Dear colleague,

In a partially depleted silicon-on-insulator NMOS transistor with a floating body, the drain current runs away while the avalanche multiplication factor is still finite. The holes made by impact ionization bias the body forward against the source, the source injects more electrons, and these ionize in turn. I derive the current from this loop and then work one example for you.

## Premises

The source is grounded, the drain is at $V_D>0$, and the neutral p-type part of the body is at $V_B$. The elementary charge is $q$, and $V_T=k_BT/q$. Electron currents count as positive when the electrons move toward the drain, and hole currents when the holes move toward the source.

1. The device is in a steady state at uniform temperature $T$. The neutral body is an equipotential and has no contact. No current crosses the gate oxide or the buried oxide.
2. The channel delivers an electron current $I_{ch}>0$ to the entrance of the high-field layer at the drain. This is the current before multiplication, taken at the actual gate and body potentials, so it includes any shift of the threshold with $V_B$.
3. Source, body and drain form a one-dimensional n–p–n transistor of cross-section $A$, with uniform dopings and fixed lengths. The carriers obey Boltzmann statistics, injection is low, and minority carriers cross the neutral regions by diffusion. Recombination in the space-charge layers, tunnelling and the thermal leakage of the reverse-biased drain junction are left out.
4. Impact ionization is confined to the high-field layer. Its local coefficients are set by the potential drop $V_J=V_D-V_B+V_{bi}$ across that layer, where $V_{bi}$ is the built-in potential, and do not depend on the current. Electrons from the channel and from the neutral body meet the same coefficients.

## Step 1: Multiplication at the drain

Let the layer occupy $0<x<w$, with the drain at $x=w$. An electron creates $\alpha_n(x)$ pairs per unit path, and a hole $\alpha_p(x)$. Each pair adds one carrier to each stream, and the streams run in opposite directions, so

$$\frac{dI_n}{dx}=-\frac{dI_p}{dx}=\alpha_nI_n+\alpha_pI_p .$$

The sum $I_n+I_p$ is therefore constant and equals the drain current $I_D$. An electron current $I_{in}$ enters at $x=0$, and by premise 3 no holes enter from the drain. The boundary values are thus $I_n(0)=I_{in}$ and $I_n(w)=I_D$.

Substitute $I_p=I_D-I_n$ and introduce the integrating factor

$$g(x)=\exp\left[-\int_0^x(\alpha_n-\alpha_p)\,dx'\right].$$

The equation becomes $d(gI_n)/dx=\alpha_p\,g\,I_D$, and integration across the layer gives

$$I_{in}=I_D\left[g(w)-\int_0^w\alpha_p\,g\,dx\right].$$

The definition of $g$ implies $g(w)=1-\int_0^w(\alpha_n-\alpha_p)\,g\,dx$. The terms in $\alpha_p$ then cancel, and the multiplication factor is

$$M\equiv\frac{I_D}{I_{in}}=\frac{1}{1-K},\qquad K=\int_0^w\alpha_n\,g\,dx . \tag{1}$$

The factor $M$ diverges when the ionization integral $K$ reaches 1, which is avalanche breakdown of the junction alone. For $K<1$ the hole current that flows from the layer into the body is

$$I_p(0)=I_D-I_{in}=(M-1)\,I_{in}. \tag{2}$$

## Step 2: The parasitic bipolar gain

Let the neutral body have acceptor density $N_A$ and extend from $y=0$ at the source side to $y=L$. With electron diffusivity $D_n$ and diffusion length $L_n$, the excess electron density obeys $\Delta n''=\Delta n/L_n^2$. The law of the junction gives

$$\Delta n(0)=\frac{n_i^2}{N_A}\left(e^{V_B/V_T}-1\right),$$

where $n_i$ is the intrinsic density. The drain collects the electrons that reach it, and with its leakage left out, $\Delta n(L)=0$. Writing $\lambda=L/L_n$, the solution is

$$\Delta n(y)=\Delta n(0)\,\frac{\sinh[(L-y)/L_n]}{\sinh\lambda}.$$

The electron current is $-qAD_n\,d\Delta n/dy$. Its value at $y=L$ is the collector current before multiplication,

$$I_C=I_S\left(e^{V_B/V_T}-1\right),\qquad I_S=\frac{qAD_nn_i^2}{N_AL_n\sinh\lambda}. \tag{3}$$

The body loses holes in two ways. First, the electron current at $y=0$ is $I_C\cosh\lambda$, so a current $I_C(\cosh\lambda-1)$ recombines on the way and consumes an equal hole current. Second, holes diffuse into the source. Take the source as semi-infinite, with donor density $N_D$, hole diffusivity $D_p$ and diffusion length $L_p$. The excess hole density there starts at $(n_i^2/N_D)(e^{V_B/V_T}-1)$ and decays exponentially over $L_p$, so it carries the current

$$\frac{qAD_pn_i^2}{N_DL_p}\left(e^{V_B/V_T}-1\right).$$

The sum of the two losses is the base current $I_B$. Both have the voltage dependence of $I_C$, so the gain $\beta=I_C/I_B$ is independent of $V_B$:

$$\frac1\beta=\cosh\lambda-1+\frac{D_pN_AL_n}{D_nN_DL_p}\,\sinh\lambda . \tag{4}$$

## Step 3: The hole balance of the floating body

By premise 4 the two electron currents are multiplied together, so $I_{in}=I_{ch}+I_C$. By premise 1 the body stores no further charge and has no other outlet, so the supply (2) equals the loss:

$$(M-1)(I_{ch}+I_C)=I_B=\frac{I_C}{\beta}. \tag{5}$$

Define the loop gain $G=\beta(M-1)$. Equation (5) then reads $I_C=GI_{in}$. Inserting this in $I_{in}=I_{ch}+I_C$ gives $(1-G)I_{in}=I_{ch}$, whence

$$I_{in}=\frac{I_{ch}}{1-G},\qquad I_C=\frac{G\,I_{ch}}{1-G}. \tag{6}$$

Since $I_D=MI_{in}$, the drain current is

$$\boxed{\,I_D=\frac{M\,I_{ch}}{1-\beta(M-1)}\,} \tag{7}$$

You can read the denominator as a sum over passes round the loop. The channel current makes a hole current $(M-1)I_{ch}$, which calls forth an electron current $GI_{ch}$; that calls forth $G^2I_{ch}$, and so on. Each contribution is multiplied by $M$ on its way to the drain, and the geometric series $MI_{ch}(1+G+G^2+\dots)$ sums to (7) for $G<1$. For $G\ge1$ the series diverges, and $(1-G)I_{in}=I_{ch}$ has no solution with positive $I_{in}$.

Equation (7) therefore holds under premises 1–4 for $0\le G<1$. By (3), the premise of low injection in the body requires

$$\frac{\Delta n(0)}{N_A}=\frac{I_CL_n\sinh\lambda}{qAD_nN_A}\ll1 . \tag{8}$$

At a given $I_{ch}$, this condition and (6) limit how closely $G$ may approach 1.

## Step 4: The current diverges before the multiplication does

Insert $M=1/(1-K)$ and $M-1=K/(1-K)$ in (7), and multiply numerator and denominator by $1-K$:

$$I_D=\frac{I_{ch}}{1-(1+\beta)K}. \tag{9}$$

The ratio $I_D/I_{ch}$ has its pole at

$$K_*=\frac{1}{1+\beta},\qquad M_*=1+\frac1\beta . \tag{10}$$

Suppose that $K$ rises continuously from zero with $V_J$ and reaches 1 at the avalanche value $V_{av}$. For any $\beta>0$ we have $0<K_*<1$, so $K$ passes through $K_*$ at a drop $V_*<V_{av}$. There $M$ has the finite value $M_*$.

If you instead tie the body to the source, $V_B=0$ and (3) gives $I_C=0$. The drain current is then $MI_{ch}$, and the tie carries the hole current $(M-1)I_{ch}$. The ratio of tie current to drain current is $K$, which lets you measure the quantity that enters (9) at the same $V_J$.

## Step 5: The voltage at the drain terminal

The pole lies at a fixed drop across the junction. To find the terminal voltage, solve (3) for the body potential and use the definition of $V_J$:

$$V_B=V_T\ln\left(1+\frac{I_C}{I_S}\right),\qquad V_D=V_J-V_{bi}+V_B . \tag{11}$$

For $I_D\gg I_{ch}$, equation (9) pins $K$ at $K_*$ and hence $V_J$ at $V_*$, while $I_C=I_D/M-I_{ch}$ tends to $I_D/M_*$. If also $I_C\gg I_S$ and (8) still holds,

$$V_D\simeq V_*-V_{bi}+V_T\ln\frac{I_D}{M_*I_S}.$$

At fixed $I_{ch}$, equation (9) gives $K=K_*(1-I_{ch}/I_D)$ and hence $I_C=(I_D-I_{ch})/M_*$. Differentiating (11) then gives the slope

$$\frac{dV_D}{d\ln I_D}=\frac{dV_J}{d\ln K}\,\frac{I_{ch}}{I_D-I_{ch}}+\frac{V_T\,I_D}{I_D-I_{ch}+M_*I_S}.$$

Under the three conditions above, the second term tends to $V_T$. If in addition $I_D/I_{ch}\gg(dV_J/d\ln K)/V_T$, the first term is small beside it, and the rise of $V_D$ tends to $V_T\ln10$ per decade of drain current.

## A numerical illustration

Consider a model partially depleted transistor at 300 K, with the gate adjusted to hold $I_{ch}$ at 10⁻⁶ A. I take the silicon band gap $E_g$ = 1.12 eV (compiled value, Wing 2021) and write $n_i=N_0\,e^{-E_g/2k_BT}$. Source and drain have the same doping, so $V_{bi}=V_T\ln(N_AN_D/n_i^2)$.

In the drain layer I assume a uniform field $E=V_J/w$, with $\alpha_n=\alpha_\infty e^{-E_0/E}$ and $\alpha_p=k\alpha_n$. All parameters in the following table are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| Effective density of states $N_0$ | 2 × 10¹⁹ cm$^{-3}$ |
| Body doping $N_A$ | 10¹⁸ cm$^{-3}$ |
| Source and drain doping $N_D$ | 10¹⁹ cm$^{-3}$ |
| Cross-section $A$ | 10⁻⁸ cm$^2$ |
| Neutral body length $L$ | 200 nm |
| Diffusivities $D_n$, $D_p$ | 5 and 2 cm$^2$/s |
| Diffusion lengths $L_n$, $L_p$ | 1000 and 100 nm |
| Layer width $w$ | 100 nm |
| Ionization prefactor $\alpha_\infty$ | 10⁶ cm$^{-1}$ |
| Ionization field $E_0$ | 1.2 × 10⁶ V/cm |
| Coefficient ratio $k$ | 0.4 |

These give $n_i$ = 7.8 × 10⁹ cm$^{-3}$ and $V_{bi}$ = 1.025 V. Equations (3) and (4) give $I_S$ = 2.44 × 10⁻²⁰ A and $\beta$ = 9.94.

With uniform coefficients the integral in (1) is

$$K=\frac{1-e^{-(1-k)\alpha_nw}}{1-k}.$$

It increases with $\alpha_n$ and hence with $V_J$, as Step 4 requires. Solving first for $\alpha_n$ and then for the field gives

$$V_J=\frac{E_0w}{\ln\left[\dfrac{(1-k)\,\alpha_\infty w}{-\ln\left(1-(1-k)K\right)}\right]}. \tag{12}$$

Setting $K=1$ gives $V_{av}$ = 6.39 V. Setting $K=K_*$ = 0.0914 gives $V_*$ = 2.57 V, where $M_*$ = 1.101.

For a chosen loop gain, $M=1+G/\beta$ and $K=G/(\beta+G)$. Equations (12), (6), (11) and (7) then fill each row:

| $G$ | $M$ | $V_J$ (V) | $V_B$ (V) | $V_D$ (V) | $I_D/I_{ch}$ |
|---|---|---|---|---|---|
| 0.1 | 1.010 | 1.737 | 0.754 | 1.466 | 1.12 |
| 0.5 | 1.050 | 2.253 | 0.810 | 2.038 | 2.10 |
| 0.9 | 1.091 | 2.518 | 0.867 | 2.360 | 10.9 |
| 0.95 | 1.096 | 2.545 | 0.886 | 2.407 | 21.9 |

In every row $V_D>V_B$, so the drain junction is reverse biased. The injection ratio (8) is largest in the last row, where it is 0.048, below a tenth.

In that row the drain current is 21.9 times the channel current, whereas with a tied body at the same $V_J$ it would be 1.10 times the channel current. The pole of the model lies at 0.40 of the junction drop needed for avalanche breakdown.

The ratio $I_D/I_{ch}$ is varied in the figure, which shows the voltages that (11) and (12) require for each current at $I_{ch}$ = 10⁻⁶ A and $T$ = 300 K. With a floating body the junction drop levels off at $V_*$ = 2.57 V, whereas with a tied body it must climb toward $V_{av}$ = 6.39 V to give the same currents. The terminal voltage $V_D$ of the floating device keeps rising slowly as $V_J$ levels off, because $V_B$ grows with the logarithm of the current.

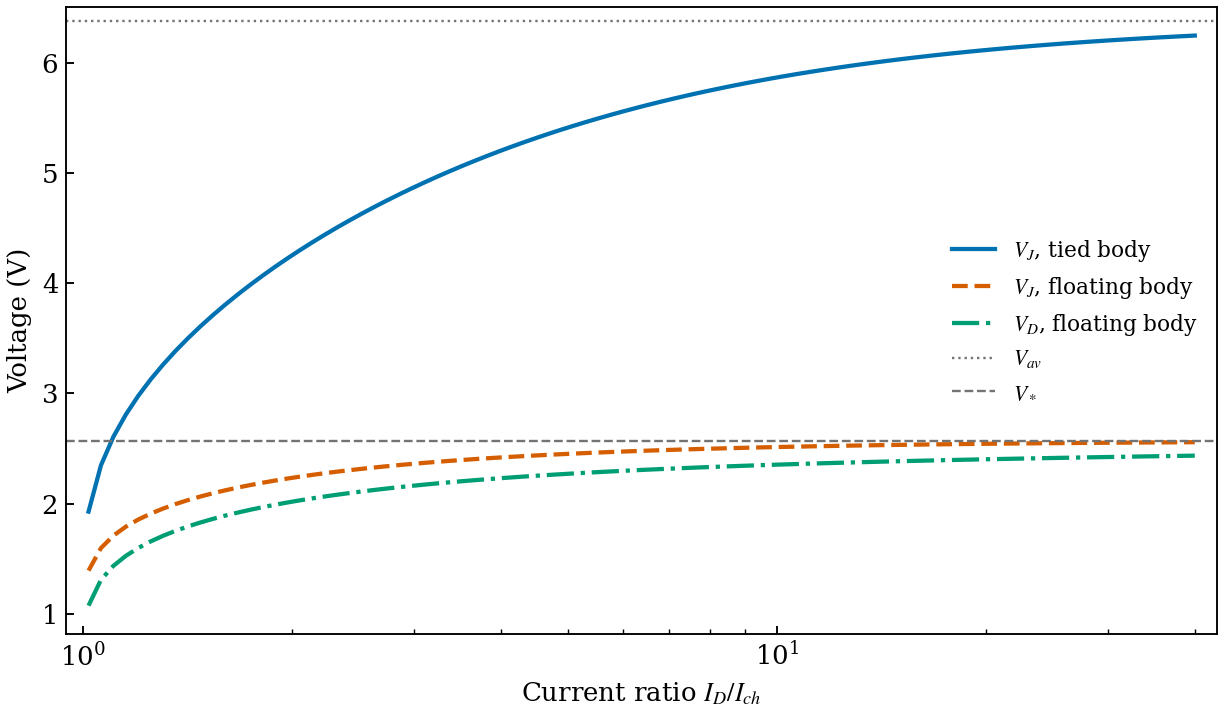

